# Force balance and the contact theorem: pressure and molecular length from a wall histogram and the bulk density

For a classical fluid of hard rods on a line, in equilibrium at a given temperature, the density at a hard wall fixes the bulk pressure. We derive this from translational invariance, then use it to infer the pressure and molecular length of a model process gas from counts near the closed end of a pore and the bulk density.

## Model and conventions

The model gas moves in single file along a straight dead-end pore in a dielectric. Its molecules are classical hard rods of unknown length $\sigma$ on a line, in equilibrium at temperature $T$. They cannot overlap and have no other interaction. The pore end is a hard point wall.

The coordinate $z$ of a rod's centre is measured from its closest approach to the wall, so the wall sits at $z=-\sigma/2$ and centres have $z>0$. The mean number of centres per unit length is $\rho(z)$, with bulk value $\rho_b$. In one dimension the pressure $p$ is a force. We write $\beta=1/k_BT$ and $P=\beta p$, an inverse length.

## Global force balance

Take an interaction energy $U$ that is unchanged when all particles move together, and a confining external potential $V(z)$ with a differentiable Boltzmann factor. The grand potential is $\Omega=-k_BT\ln\Xi$, with

$$\Xi=\sum_{N=0}^{\infty}\frac{\zeta^N}{N!}\int dz_1\cdots dz_N\,\exp\Big[-\beta U-\beta\sum_{i=1}^N V(z_i)\Big].$$

Here $\zeta=e^{\beta\mu}/\Lambda$, where $\mu$ is the chemical potential and $\Lambda$ the thermal wavelength. Varying $V$ at fixed $T$ and $\mu$ gives the density as a functional derivative:

$$\delta\Omega=\int\rho(z)\,\delta V(z)\,dz .$$

Now shift the potential rigidly, $V(z)\to V(z-s)$. The substitution $z_i\to z_i+s$ restores every integral in $\Xi$, so $\Omega$ does not change. To first order $\delta V=-sV'(z)$, and therefore

$$\int\rho(z)\,V'(z)\,dz=0. \tag{1}$$

The mean external force on the whole fluid vanishes. In three dimensions, a shift along each axis gives $\int\rho\,\nabla V\,d^3r=0$.

## The contact theorem

Let $V(z)=V_w(z)+V_r(z-L)$ describe a left and a right wall, both repulsive and of finite range. Suppose that a uniform, single-phase bulk fluid lies between them, so that for large $L$ the grand potential is $-pL$ plus wall terms independent of $L$. Moving the right wall gives

$$-p=\frac{\partial\Omega}{\partial L}=-\int\rho(z)\,V_r'(z-L)\,dz .$$

By Eq. (1), the integrals of $\rho V_r'$ and $\rho V_w'$ are opposite. Hence

$$p=-\int\rho(z)\,V_w'(z)\,dz. \tag{2}$$

The left wall pushes with the bulk pressure, whatever its shape.

To reach the hard-wall limit, write $\rho(z)=e^{-\beta V_w(z)}y(z)$ near the left wall. By Widom's insertion formula, $y(z)$ for hard rods is $\zeta$ times the probability that no centre lies within $\sigma$ of $z$. Since $V\ge0$, it follows that $\rho\le\zeta$. Displacing $z$ by $d$ changes the excluded interval by two strips of width $|d|$, and so changes that probability by at most $2\zeta|d|$. Thus $y$ stays continuous however steep the wall becomes.

Equation (2) now reads

$$P=\int y(z)\,\frac{d}{dz}e^{-\beta V_w(z)}\,dz .$$

Let the Boltzmann factor rise monotonically from 0 to 1 over a shrinking interval around $z=0$. Its derivative tends to $\delta(z)$, which gives the **contact theorem**:

$$\rho(0^+)=\beta p. \tag{3}$$

## What a histogram bin measures

A bin has finite width, so we need the profile next to the wall. For $N$ rods between point walls a distance $L$ apart, the free length is $L-N\sigma$, and the canonical partition function is $Q=(L-N\sigma)^N/(N!\,\Lambda^N)$. We take the thermodynamic limit at $N/L=\rho_b$, in which the canonical and grand canonical ensembles agree. Then $P=\partial\ln Q/\partial L$ gives

$$P=\frac{\rho_b}{1-\rho_b\sigma}. \tag{4}$$

Requiring the first centre to lie beyond $z$ shortens the free length by $z$. The probability of this is

$$\Big(1-\frac{z}{L-N\sigma}\Big)^N\to e^{-Pz}.$$

Its negative derivative is the probability density of the first centre. The second centre lies beyond $\sigma$, so

$$\rho(z)=Pe^{-Pz},\qquad 0<z<\sigma .$$

At $z\to0^+$ this reproduces Eq. (3) by an independent route. Integration gives the mean occupancies of the bins $0<z<w$ and $w<z<2w$:

$$n_1=1-e^{-Pw},\qquad n_2=n_1(1-n_1). \tag{5}$$

The first formula requires $w\le\sigma$, the second $2w\le\sigma$.

## The data

The following values are made for this exercise and rounded as data are. They stand for three independent simulation runs of the model, one each for $n_1$, $n_2$ and $\rho_b$.

| Quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Bin width $w$ | 0.10 nm |
| Independent snapshots per occupancy run, $M$ | 10000 |
| First-bin occupancy $n_1$ | 0.343 |
| Second-bin occupancy $n_2$ | 0.229 |
| Bulk density $\rho_b$ | 1.52 nm$^{-1}$ |
| Standard uncertainty $u_b$ of $\rho_b$ | 0.01 nm$^{-1}$ |

The unknowns are $p$ and $\sigma$. We keep $n_2$ aside as a check.

## Inversion

Solving Eqs. (5) and (4) gives

$$P=-\frac{\ln(1-n_1)}{w},\qquad \sigma=\frac1{\rho_b}-\frac1P. \tag{6}$$

The contact density is $P=$ 4.20 nm$^{-1}$, so the force on the pore end is $p=k_BTP=$ 1.74 × 10⁻¹¹ N. The rod length is $\sigma=$ 0.420 nm, and the packing fraction is $\eta=\rho_b\sigma=$ 0.638. The inferred length exceeds $2w$, consistent with both conditions on Eq. (5).

Taking the bin average $n_1/w$ as the contact density would multiply $P$ by $(1-e^{-x})/x<1$, where $x=Pw$. Here it would give 3.43 nm$^{-1}$, too low by 18 %, and a rod length of 0.366 nm. This bias does not depend on $M$, so more snapshots would not remove it.

The density $\rho(z)=Pe^{-Pz}$ is plotted within one rod length of the wall for the inferred $P=$ 4.20 nm$^{-1}$, together with its averages over bins of width $w=$ 0.10 nm and the data $n_1/w$ and $n_2/w$. The profile already falls appreciably across the first bin, so that bin's average lies well below the contact density. The first point fixes $P$ and matches its bin average by construction, whereas the second is independent of the inversion.

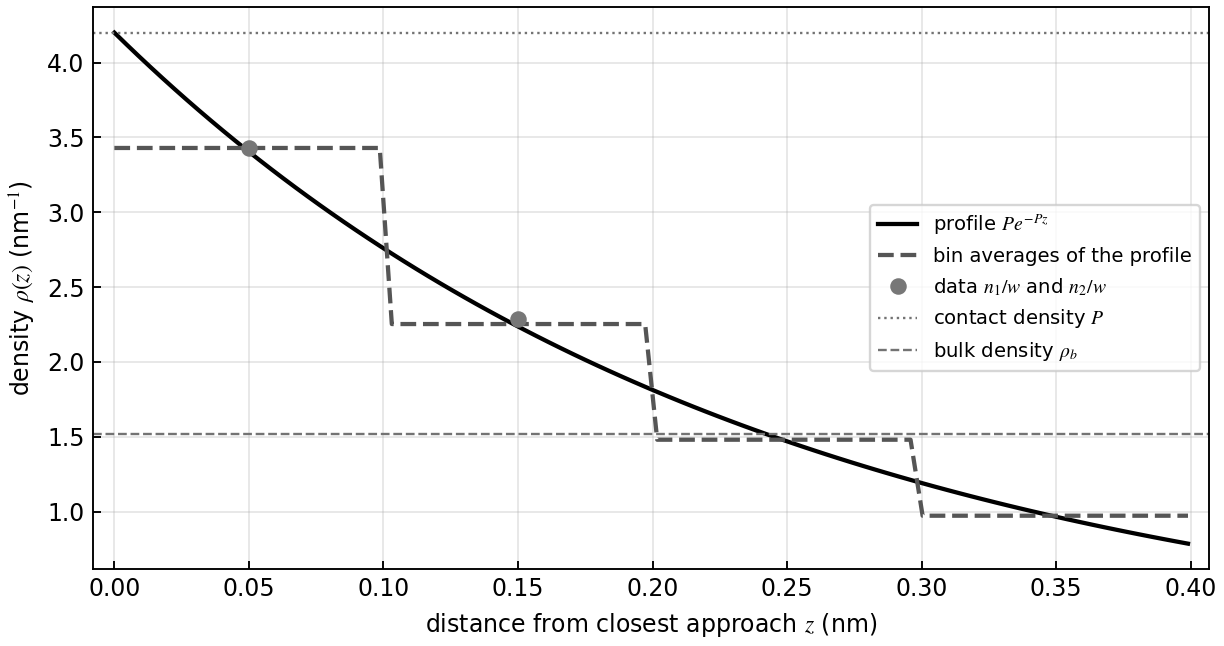

## How the errors carry through

We propagate errors to first order, treat $T$, $w$ and the origin of $z$ as free of error, and do not count rounding.

A bin no wider than $\sigma$ holds at most one centre. Its count over $M$ independent snapshots is therefore binomial, and the standard uncertainty of $n_1$ is $u_1=\sqrt{n_1(1-n_1)/M}=$ 0.0047.

Differentiating Eq. (6) gives

$$\delta P=\frac{\delta n_1}{w(1-n_1)},\qquad \delta\sigma=-\frac{\delta\rho_b}{\rho_b^2}+\frac{\delta P}{P^2}.$$

The runs are independent, so their variances add:

$$u_P=\frac{u_1}{w(1-n_1)},\qquad u_\sigma^2=\Big(\frac{u_b}{\rho_b^2}\Big)^2+\Big(\frac{u_P}{P^2}\Big)^2 .$$

The bulk density contributes 0.0043 nm to $u_\sigma$ and the wall count 0.0041 nm, in quadrature. The results are

- contact density: 4.20 ± 0.07 nm$^{-1}$;
- pressure: 1.74 × 10⁻¹¹ N, with a relative uncertainty of 1.7 %;
- rod length: 0.420 ± 0.006 nm.

Both $P$ and $\sigma$ inherit the error of $n_1$. Their covariance is $u_P^2/P^2$, and their correlation coefficient is $u_P/(P^2u_\sigma)=$ 0.69.

In relative terms,

$$\frac{\delta\sigma}{\sigma}=-\frac1\eta\,\frac{\delta\rho_b}{\rho_b}+\frac{1-\eta}{\eta}\,\frac{\delta P}{P}.$$

Both coefficients diverge as $\eta\to0$: in a dilute gas, Eq. (6) obtains $\sigma$ as a small difference of two large lengths.

## Checking the model

Equation (5) predicts $n_2=$ 0.2254. The residual $D=n_2-n_1(1-n_1)$ has variance

$$u_D^2=\frac{n_2(1-n_2)}{M}+(1-2n_1)^2u_1^2 .$$

The data give $D=$ 0.0036 and $u_D=$ 0.0045. The second bin thus agrees with the exponential profile within one standard uncertainty.

## Choosing the bin width

Substituting $n_1=1-e^{-x}$ into $u_P$ gives

$$\frac{u_P}{P}=\frac1x\sqrt{\frac{e^x-1}{M}} .$$

At fixed $M$ this is smallest at the positive root of $x=2(1-e^{-x})$, which is $x_*=$ 1.59. Because $P\sigma=\eta/(1-\eta)$, the corresponding width satisfies $w\le\sigma$ when $\eta\ge x_*/(1+x_*)=$ 0.614. The inferred packing fraction meets this condition. A first bin of width 0.38 nm would therefore lower the relative uncertainty of the pressure from 1.7 % to 1.2 % with the same number of snapshots.